## Conventions and premises

I want the amount of enriched spike that makes an isotope-dilution result for boron least sensitive to the error of the measured isotope ratio. I count atoms throughout, and I define every isotope ratio as

$$R=\frac{n(^{10}\mathrm{B})}{n(^{11}\mathrm{B})}.$$

The sample solution holds an unknown number $N_x$ of boron atoms. To it I add a spike with a known number $N_s$ of boron atoms. The atom fractions of $^{10}$B and $^{11}$B are $a_x$ and $b_x=1-a_x$ in the sample, and $a_s$ and $b_s=1-a_s$ in the spike. The two end-member ratios are therefore

$$R_x=\frac{a_x}{b_x},\qquad R_s=\frac{a_s}{b_s}.$$

My premises are these.

1. All four atom fractions are positive and known, and $a_s\neq a_x$.
2. Sample and spike boron mix completely and reach the same chemical form. Any later loss removes the same fraction of both isotopes. No third source of boron contributes.
3. The measured ratio is corrected for instrumental mass bias. What remains is a random error of zero mean, whose relative standard deviation $r=\sigma_R/R$ is the same at every $R$.
4. $r$ is small enough for first-order error propagation.

In the first part of the derivation $N_s$ carries no error. I add one later.

## From the blend ratio to the unknown amount

Adding the atoms of each isotope gives the ratio of the blend:

$$R=\frac{a_xN_x+a_sN_s}{b_xN_x+b_sN_s}.$$

If a fraction $\kappa$ of the blended boron survives the later chemistry, $\kappa$ multiplies numerator and denominator alike and cancels. So $R$ still refers to the amounts present at mixing.

I first locate $R$. With $a_x=b_xR_x$ and $a_s=b_sR_s$,

$$R=\frac{b_xN_x\,R_x+b_sN_s\,R_s}{b_xN_x+b_sN_s}.$$

This is a weighted mean of $R_x$ and $R_s$ with positive weights, so $R$ lies strictly between them. Hence $(R_s-R)(R-R_x)>0$, whichever end member is the larger.

Now I solve for $N_x$. Multiplying out the blend equation and collecting terms gives

$$N_x\,(Rb_x-a_x)=N_s\,(a_s-Rb_s).$$

Factoring $b_x$ out on the left and $b_s$ out on the right gives

$$N_x=N_s\,\frac{b_s}{b_x}\,\frac{R_s-R}{R-R_x}.$$

## Error magnification

I define the error magnification $M$ as the relative change of $N_x$ per relative change of $R$, in absolute value:

$$M=\left|\frac{d\ln N_x}{d\ln R}\right|.$$

First-order propagation then gives $\sigma_{N_x}/N_x=M\,r$. Since $r$ does not depend on $R$, the best blend is the one with the smallest $M$.

The prefactor $N_sb_s/b_x$ does not contain $R$, so the logarithmic derivative comes from the two differences:

$$\frac{d\ln N_x}{dR}=-\frac{1}{R_s-R}-\frac{1}{R-R_x}
=-\frac{R_s-R_x}{(R_s-R)(R-R_x)}.$$

Multiplying by $R$ and taking the absolute value, with the positive sign of the denominator established above, I get

$$M(R)=\frac{R\,|R_s-R_x|}{(R_s-R)(R-R_x)}.$$

The numerator stays finite and nonzero at both end members while the denominator vanishes there. So $M$ diverges for too little spike ($R\to R_x$) and for too much spike ($R\to R_s$). The minimum lies between.

## The minimum

It is easier to maximise $1/M$. Expanding the product and dividing by $R$,

$$\frac{1}{M}=\frac{R_s+R_x-\left(R+\dfrac{R_xR_s}{R}\right)}{|R_s-R_x|}.$$

The bracket can be written as a square plus a constant:

$$R+\frac{R_xR_s}{R}=\left(\sqrt R-\sqrt{\frac{R_xR_s}{R}}\right)^2+2\sqrt{R_xR_s}.$$

The constant combines with $R_s+R_x$ to form a second square, so

$$\frac1M=\frac{\left(\sqrt{R_s}-\sqrt{R_x}\right)^2-\left(\sqrt R-\sqrt{R_xR_s/R}\right)^2}{|R_s-R_x|}.$$

The first square is fixed by the end members. The second is never negative, and it vanishes when $R=R_xR_s/R$, that is, when $R^2=R_xR_s$. The optimum is therefore

$$\boxed{R_0=\sqrt{R_xR_s}}$$

A geometric mean of two different positive numbers lies between them, so $R_0$ is a ratio that a blend can have. The argument compares $R_0$ with every other $R$ in the interval, so this is the single global minimum of $M$, and no second derivative is needed.

For its value I set the second square to zero and use $|R_s-R_x|=\left|\sqrt{R_s}-\sqrt{R_x}\right|\left(\sqrt{R_s}+\sqrt{R_x}\right)$:

$$\boxed{M_{\min}=\frac{\sqrt{R_s}+\sqrt{R_x}}{\left|\sqrt{R_s}-\sqrt{R_x}\right|}}$$

The numerator exceeds the denominator because both roots are positive. So $M_{\min}>1$, and under these premises the relative error of $N_x$ is larger than that of $R$ for every choice of spike amount.

The minimum of $M(R)$ at the geometric mean $R_0$ is plotted here for a sample with an assumed $^{10}$B atom fraction of 20 percent and a spike with one of 95 percent. On the logarithmic axis of $R$ the curve is flat around the marked minimum and rises steeply and symmetrically towards the two end members.

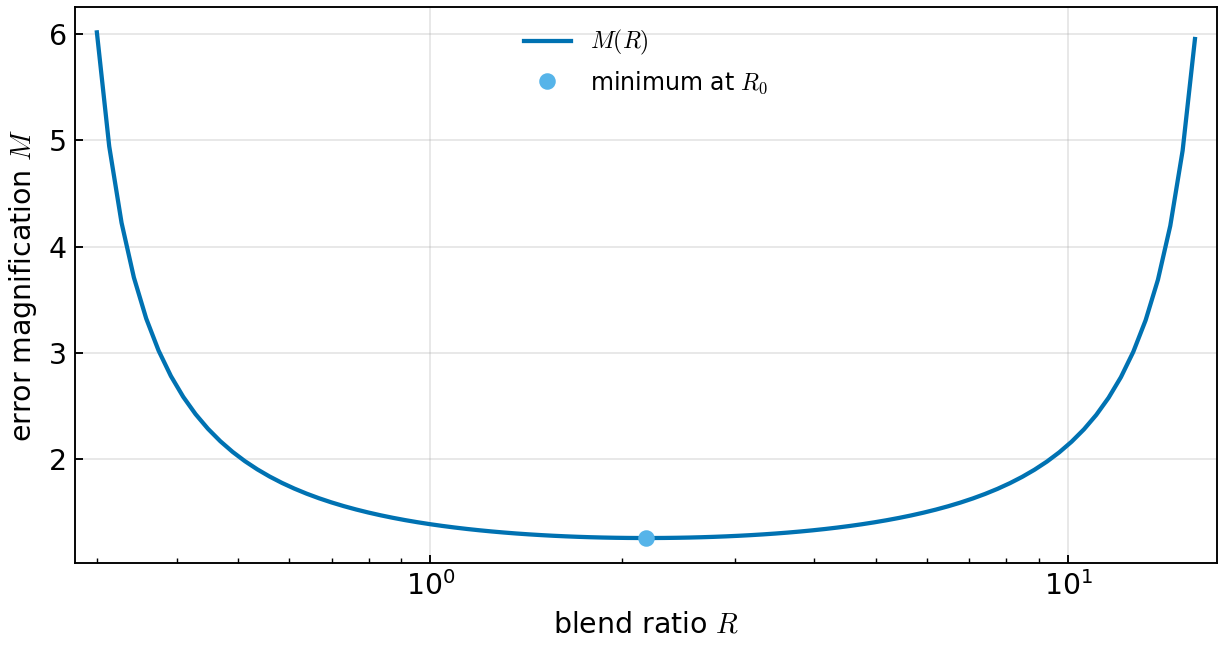

## The same result on a logarithmic scale

The geometric mean suggests measuring ratios by their logarithms from $R_0$. I set

$$R=R_0e^{u},\qquad L=\tfrac12\ln\frac{R_s}{R_x},$$

so that $R_s=R_0e^{L}$, $R_x=R_0e^{-L}$ and $|u|<|L|$. Then

$$R_s-R_x=2R_0\sinh L,\qquad R_s+R_x=2R_0\cosh L,\qquad R+\frac{R_xR_s}{R}=2R_0\cosh u.$$

Inserting these into the expression for $1/M$ and inverting,

$$M=\frac{|\sinh L|}{\cosh L-\cosh u}.$$

Three consequences follow.

- $M$ is even in $u$ and grows with $|u|$. A blend ratio too high by some factor costs as much as one too low by the same factor.
- At $u=0$ the half-angle formulas $\sinh L=2\sinh(L/2)\cosh(L/2)$ and $\cosh L-1=2\sinh^2(L/2)$ give $M_{\min}=\coth(|L|/2)$. The least magnification depends on the end members through $R_s/R_x$ alone, and it falls towards 1 as $|L|$ grows.
- If I had defined the ratio as $^{11}$B to $^{10}$B, both $u$ and $L$ would change sign. $M$ would stay the same, and to first order so would $r$. The optimum blend does not depend on which isotope stands in the numerator.

## How much spike to add

In preparing the blend I choose an amount of spike, so I need the optimum in terms of

$$q=\frac{N_s}{N_x}.$$

Dividing numerator and denominator of the blend equation by $N_x$ gives $R=(a_x+qa_s)/(b_x+qb_s)$. Because $b=1-a$ for both materials, $a_sb_x-a_xb_s=a_s-a_x$. The three differences in $M$ become

$$R-R_x=\frac{q\,(a_s-a_x)}{b_x(b_x+qb_s)},\qquad
R_s-R=\frac{a_s-a_x}{b_s(b_x+qb_s)},\qquad
R_s-R_x=\frac{a_s-a_x}{b_xb_s}.$$

On substitution the factors $b_xb_s$ cancel, as does one power each of $(b_x+qb_s)$ and $|a_s-a_x|$:

$$M(q)=\frac{(a_x+qa_s)(b_x+qb_s)}{q\,|a_s-a_x|}
=\frac{a_xb_s+a_sb_x+\dfrac{a_xb_x}{q}+a_sb_s\,q}{|a_s-a_x|}.$$

The last two terms of the numerator have the fixed product $a_xb_xa_sb_s$. By the inequality of arithmetic and geometric means their sum is least when they are equal, which gives

$$q_0=\sqrt{\frac{a_xb_x}{a_sb_s}}.$$

This must be the same optimum as before, since $R$ is a one-to-one function of $q$. As a check, the inverted blend equation at $R_0$ gives

$$q=\frac{b_x}{b_s}\,\frac{R_0-R_x}{R_s-R_0}
=\frac{b_x}{b_s}\sqrt{\frac{R_x}{R_s}}
=\sqrt{\frac{a_xb_x}{a_sb_s}},$$

where the middle step cancels the common factor $\sqrt{R_s}-\sqrt{R_x}$.

## The price of a wrong estimate

The optimum $N_s=q_0N_x$ contains the unknown itself. I have to work with an estimate $N_p$ and add $N_s=q_0N_p$. The actual $q$ is then $\rho\,q_0$, with

$$\rho=\frac{N_p}{N_x},$$

the factor by which I overestimated the sample. With $G=\sqrt{a_xb_xa_sb_s}$, the two $q$-dependent terms are $G/\rho$ and $G\rho$. At $\rho=1$ they add up to $2G$, so

$$M=M_{\min}+\frac{G}{|a_s-a_x|}\left(\rho+\frac1\rho-2\right)
=M_{\min}+\frac{G}{|a_s-a_x|}\,\frac{(\rho-1)^2}{\rho}.$$

The penalty is quadratic in $\rho-1$ to leading order near the optimum. It is the same for $\rho$ and $1/\rho$, so overestimating and underestimating by equal factors cost the same.

## An error in the spike amount

Suppose $N_s$ also has a small relative standard deviation $s$, independent of the ratio error and the same for every spike amount. Since $N_x$ is proportional to $N_s$ at given $R$, the relative errors add in quadrature:

$$\left(\frac{\sigma_{N_x}}{N_x}\right)^2=M^2r^2+s^2.$$

The added term does not depend on $q$, and the sum increases with $M$. The total error is therefore least at the same $R_0$.

## Illustration: boron on a silicon wafer with a $^{10}$B spike

I take a model measurement of surface boron on a silicon wafer of diameter 300 mm. One face is rinsed, and all of its boron is assumed to enter the solution before the spike is added. For natural boron I use an assumed $^{10}$B atom fraction of 20 percent. The spike has a $^{10}$B atom fraction of 95 percent. The relative standard deviation of the measured ratio is an assumed 0.5 percent, and $N_s$ is treated as free of error.

**End members and optimum.** The ratios are $R_x=$ 0.250 and $R_s=$ 19. From these I find

- the optimum blend ratio $R_0=$ 2.18,
- the least magnification $M_{\min}=$ 1.26,
- the optimum spike amount $q_0=$ 1.84 spike atoms per sample atom.

**Sensitivity to the estimate.** The penalty formula gives the following magnifications when the sample is misjudged by a factor $\rho$ or $1/\rho$.

| Factor $\rho$ | $R$ if underestimated ($1/\rho$) | $R$ if overestimated ($\rho$) | $M$ in both cases |
|---|---|---|---|
| 1 | 2.18 | 2.18 | 1.26 |
| 2 | 1.27 | 3.75 | 1.32 |
| 4 | 0.773 | 6.15 | 1.52 |
| 8 | 0.515 | 9.22 | 1.97 |

**Choosing the spike.** My planning estimate is an assumed boron density of 10¹¹ cm$^{-2}$. Over the area of one face, 707 cm$^2$, this makes $N_p=$ 7.07 × 10¹³ atoms. I therefore add $N_s=q_0N_p=$ 1.30 × 10¹⁴ boron atoms of spike.

**Evaluating a reading.** Let the corrected blend ratio, a made-up reading, be $R=$ 2.5. It lies above $R_0$, so the sample held less boron than I had estimated. The inverted blend equation gives

$$N_x=N_s\,\frac{b_s}{b_x}\,\frac{R_s-R}{R-R_x},$$

which is 5.95 × 10¹³ atoms, or a surface density of 8.41 × 10¹⁰ cm$^{-2}$. The overestimate was $\rho=N_p/N_x=$ 1.19.

**Its error.** At this reading the magnification is $M=$ 1.263, against the minimum of 1.259. The relative standard deviation of the boron amount is $Mr=$ 0.631 percent, which corresponds to 5.31 × 10⁸ cm$^{-2}$ in the surface density of this model wafer.